# How the slip threshold on one plane of a bamboo-grained aluminium line responds to change

A dislocation crossing a grain leaves a length of line on every boundary that stops it. The applied stress pays for that line by doing work over the swept area, and this balance sets a threshold stress. At each **Predict** prompt, decide on a sign and a rough size before reading on.

## The model

The metal line runs along $x$, with width $d$ along $y$ and thickness $h$ along $z$. It is bamboo-grained: each grain is a column filling the cross-section, between boundaries normal to $x$ and a distance $L$ apart. The line lies in a trench whose floor and sidewalls stop dislocations. Its top is free.

We follow one slip plane, which contains the $y$ direction and is inclined at $\varphi$ to the floor. It cuts the line in a rectangle of width $d$ and height $h/\sin\varphi$, and extends $h\cot\varphi$ along the line. The premises are:

- The rectangle lies inside one grain, which requires $L>h\cot\varphi$.
- The applied resolved shear stress $\tau_a$ is uniform. It exerts a force $\tau_a b$ per unit length on a dislocation with Burgers vector of length $b$.
- A loop enters from the top and sweeps the rectangle. It leaves energy $W_i$ per length at the bottom interface, $W_g$ per length at each of the two side boundaries (here the sidewalls), and none at a free surface.
- $W_i$ and $W_g$ are constants. Lattice friction and interactions between segments are set to zero.
- The threshold $\tau$ is the stress at which the work of the complete sweep equals the energy left behind.

**Predict.** The bottom segment has length $d$. Does its contribution to the threshold depend on $d$?

The sweep changes the energy by

$$\Delta E=W_i d+2W_g\frac{h}{\sin\varphi}-\tau_a b\,\frac{dh}{\sin\varphi}.$$

Setting $\Delta E=0$ gives

$$\tau=\frac1b\left[\frac{W_i\sin\varphi}{h}+\frac{2W_g}{d}\right]\equiv\tau_i+\tau_g. \tag{1}$$

The bottom energy and the swept area both grow in proportion to $d$, so $d$ cancels from the thickness term $\tau_i$. Likewise $h$ cancels from the width term $\tau_g$. The stresses add because the energies add.

## A reference line

Take $h=$ 400 nm, $d=$ 400 nm and $L=$ 1000 nm. Orient the fcc grain with $[11\bar2]$ along $x$ and $[111]$ along $z$. The slip plane $(11\bar1)$ then has $\cos\varphi=1/3$, so $\varphi=$ 70.5°.

The compiled room-temperature elastic constants of Al (Blaschke) are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. Their Voigt shear modulus is $G=(C_{11}-C_{12}+3C_{44})/5=$ 26.3 GPa.

Assume $b=$ 0.3 nm, and write $W_i=\beta_iGb^2$ and $W_g=\beta_gGb^2$ with assumed coefficients $\beta_i=$ 0.5 and $\beta_g=$ 0.4. All the stresses below belong to this slip plane in the model line. Equation (1) gives $\tau_i=$ 9.29 MPa and $\tau_g=$ 15.8 MPa, with the sum $\tau_0=$ 25.1 MPa.

The two shares of the reference threshold are $f_i=\tau_i/\tau_0=$ 0.371 and $f_g=\tau_g/\tau_0=$ 0.629. If a change multiplies $\tau_i$ by $p$ and $\tau_g$ by $q$, then

$$\frac{\Delta\tau}{\tau_0}=f_i(p-1)+f_g(q-1). \tag{2}$$

## Change 1: halve the width or the thickness

**Predict.** The cross-section is square. Do the two changes raise the threshold equally? Does either double it?

*Reasoning.* Each change doubles one term and leaves the other alone, so the threshold rises by less than a factor of two. There are two side segments, each longer than the bottom one. With our coefficients this outweighs their lower energy per length, so narrowing should have the larger effect.

*Calculation.* Halving $d$ gives $p=1$, $q=2$: a relative rise of $f_g$, or 62.9%, to 40.8 MPa. Halving $h$ gives $p=2$, $q=1$: a relative rise of $f_i$, or 37.1%, to 34.3 MPa. The ranking reverses for lines wider than

$$d^*=\frac{2W_gh}{W_i\sin\varphi},$$

where the two terms are equal. At the reference thickness this width is 679 nm.

## Change 2: double the grain length

**Predict.** Do longer bamboo grains lower the threshold on this plane?

*Reasoning.* The rectangle ends on the sidewalls and does not touch the bamboo boundaries. Moving those boundaries apart changes neither its area nor its perimeter.

*Calculation.* The plane extends $h\cot\varphi=$ 141 nm along the line, which is less than $L$. Hence $p=q=1$ and $\Delta\tau=0$.

## Change 3: alter the boundaries

**Predict.** What does a cap that stops dislocations do? What happens if the sidewalls become free surfaces instead?

*Reasoning.* Under a cap the loop starts inside the grain and leaves a fourth segment along the top, so the threshold rises. Free sidewalls remove two segments, so it falls. The swept area is the same in both cases.

*Calculation.* A top segment of energy $W_t$ per length adds $W_td$ to $\Delta E$, and therefore $W_t\sin\varphi/(bh)$ to $\tau$. With the assumption $W_t=W_i$, we have $p=2$ and $q=1$. The threshold becomes 34.3 MPa, the same as for halving the thickness.

Free sidewalls give $p=1$ and $q=0$. The threshold falls by 62.9% to 9.29 MPa and no longer depends on the width.

## Change 4: reshape at constant cross-sectional area

Let $h\to kh$ and $d\to d/k$.

**Predict.** Does a flatter, wider line ($k<1$) have a higher or a lower threshold on this plane?

*Reasoning.* The terms now compete. Since $f_g>f_i$, slight flattening removes more from the width term than it adds to the thickness term. Further flattening must reverse the sign, because the thickness term grows as $1/k$ while the width term cannot fall below zero.

*Calculation.* With $p=1/k$, $q=k$ and $f_i+f_g=1$, equation (2) becomes

$$\frac{\Delta\tau}{\tau_0}=\frac{f_i}{k}+f_gk-1=\frac{(k-1)(f_gk-f_i)}{k}.$$

The threshold on this plane is lowered for $k$ between $f_i/f_g=$ 0.589 and 1. The derivative $f_g-f_i/k^2$ vanishes at $k=\sqrt{f_i/f_g}=$ 0.768. There the two terms are equal and the threshold has its minimum, $2\tau_0\sqrt{f_if_g}$, which is 3.4% below $\tau_0$.

The value $k=1/2$ lies below that interval and gives a rise of 5.6%. The tall, narrow line with $k=2$ gives a rise of 44.4%.

The threshold passes through a shallow minimum at $k=$ 0.768, where the falling thickness term $\tau_i/k$ crosses the rising width term $k\tau_g$. The figure shows both terms and their sum against $k$, with the cross-sectional area, $\varphi$, $W_i$ and $W_g$ held at their reference values. The sum dips below $\tau_0=$ 25.1 MPa only between $k=$ 0.589 and 1, and climbs on either side as one term takes over.

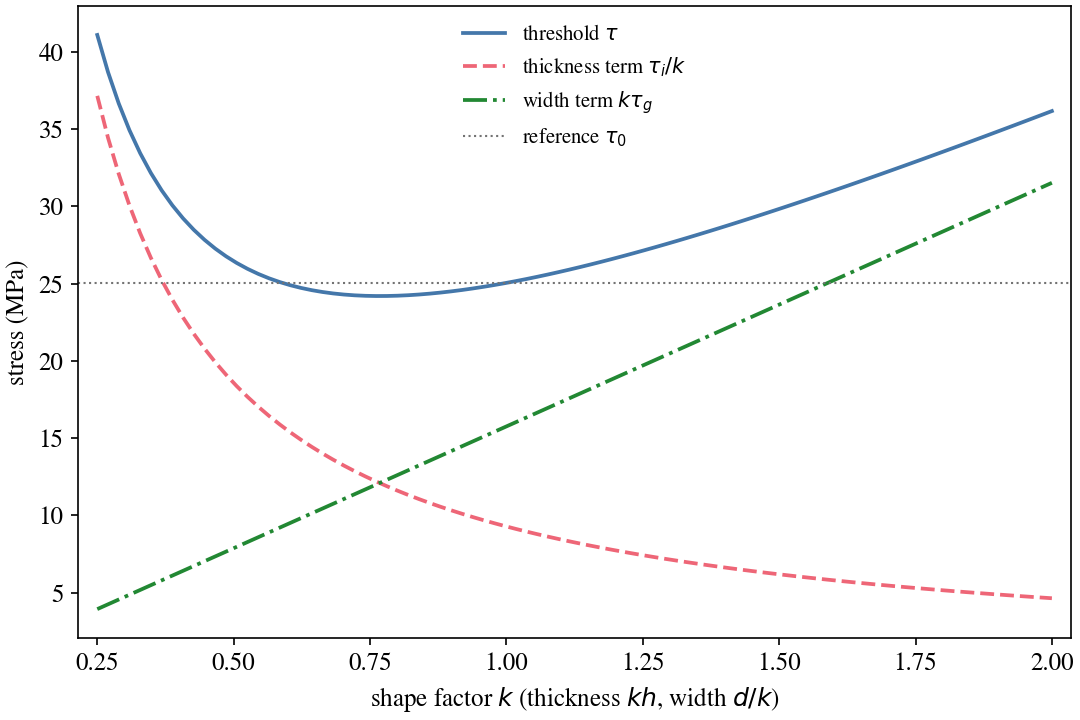

## Change 5: tilt the grain

Rotate the crystal about $y$ until the slip plane is inclined at $\varphi_1=$ 80°.

**Predict.** Which responds more, the resolved threshold or the axial stress needed to reach it on the same slip system?

*Reasoning.* The sine is already close to 1. Even a vertical plane would raise $\tau$ by no more than the fraction $f_i(1/\sin\varphi-1)$, or 2.2%. But a plane normal to the line axis feels no shear from axial tension, so the axial stress should rise much more.

*Calculation.* The plane normal is $\mathbf n=(\sin\varphi,0,\cos\varphi)$. A slip direction at angle $\chi$ to the plane's line of steepest descent is $\mathbf s=(\cos\varphi\cos\chi,\ \sin\chi,\ -\sin\varphi\cos\chi)$. We take $[\bar10\bar1]$, for which $\cos\chi=\sqrt3/2$; the rotation preserves $\chi$.

Assume a uniform stress tensor $\boldsymbol\sigma$ with principal axes $x,y,z$, tension positive, and $\sigma_{zz}=0$ because the top is free. Then

$$\tau_a=\mathbf s\cdot\boldsymbol\sigma\,\mathbf n=m\,\sigma_{xx},\qquad m=\sin\varphi\cos\varphi\cos\chi .$$

With $p=\sin\varphi_1/\sin\varphi$ and $q=1$, the threshold $\tau$ rises by 1.7%. Meanwhile $m$ falls from 0.272 to 0.148. The required axial stress $\tau/m$ therefore rises from 92.0 MPa to 172 MPa, or by 87%.

## Change 6: let the line energy depend on width

Replace the constant $W_g$ by one proportional to $\ln(d/r_0)$, with an assumed core radius $r_0=$ 0.3 nm. Keep its value at the reference width unchanged.

**Predict.** Does halving the width now raise the threshold more or less than in Change 1?

*Reasoning.* The side segments become cheaper as the line narrows, so the rise is smaller. It remains a rise, because $\ln(d/r_0)/d$ decreases with $d$ for $d>e\,r_0$.

*Calculation.* With $d$ the reference width, $p=1$ and

$$q=2\left[1-\frac{\ln2}{\ln(d/r_0)}\right].$$

This gives $q=$ 1.81 and a rise of 50.8%, against 62.9% with constant line energy.

## Two changes together

**Predict.** Return to constant line energies, halve the width and add the cap with $W_t=W_i$. Do the factors by which the two changes separately raise the threshold multiply?

*Reasoning.* The cap acts on the thickness term and the narrowing on the width term. Their increments therefore add, and the product of the factors, $(1+f_i)(1+f_g)$, would overcount by $f_if_g$.

*Calculation.* With $p=q=2$, equation (2) gives $\Delta\tau/\tau_0=f_i+f_g=1$. The threshold doubles to 50.1 MPa.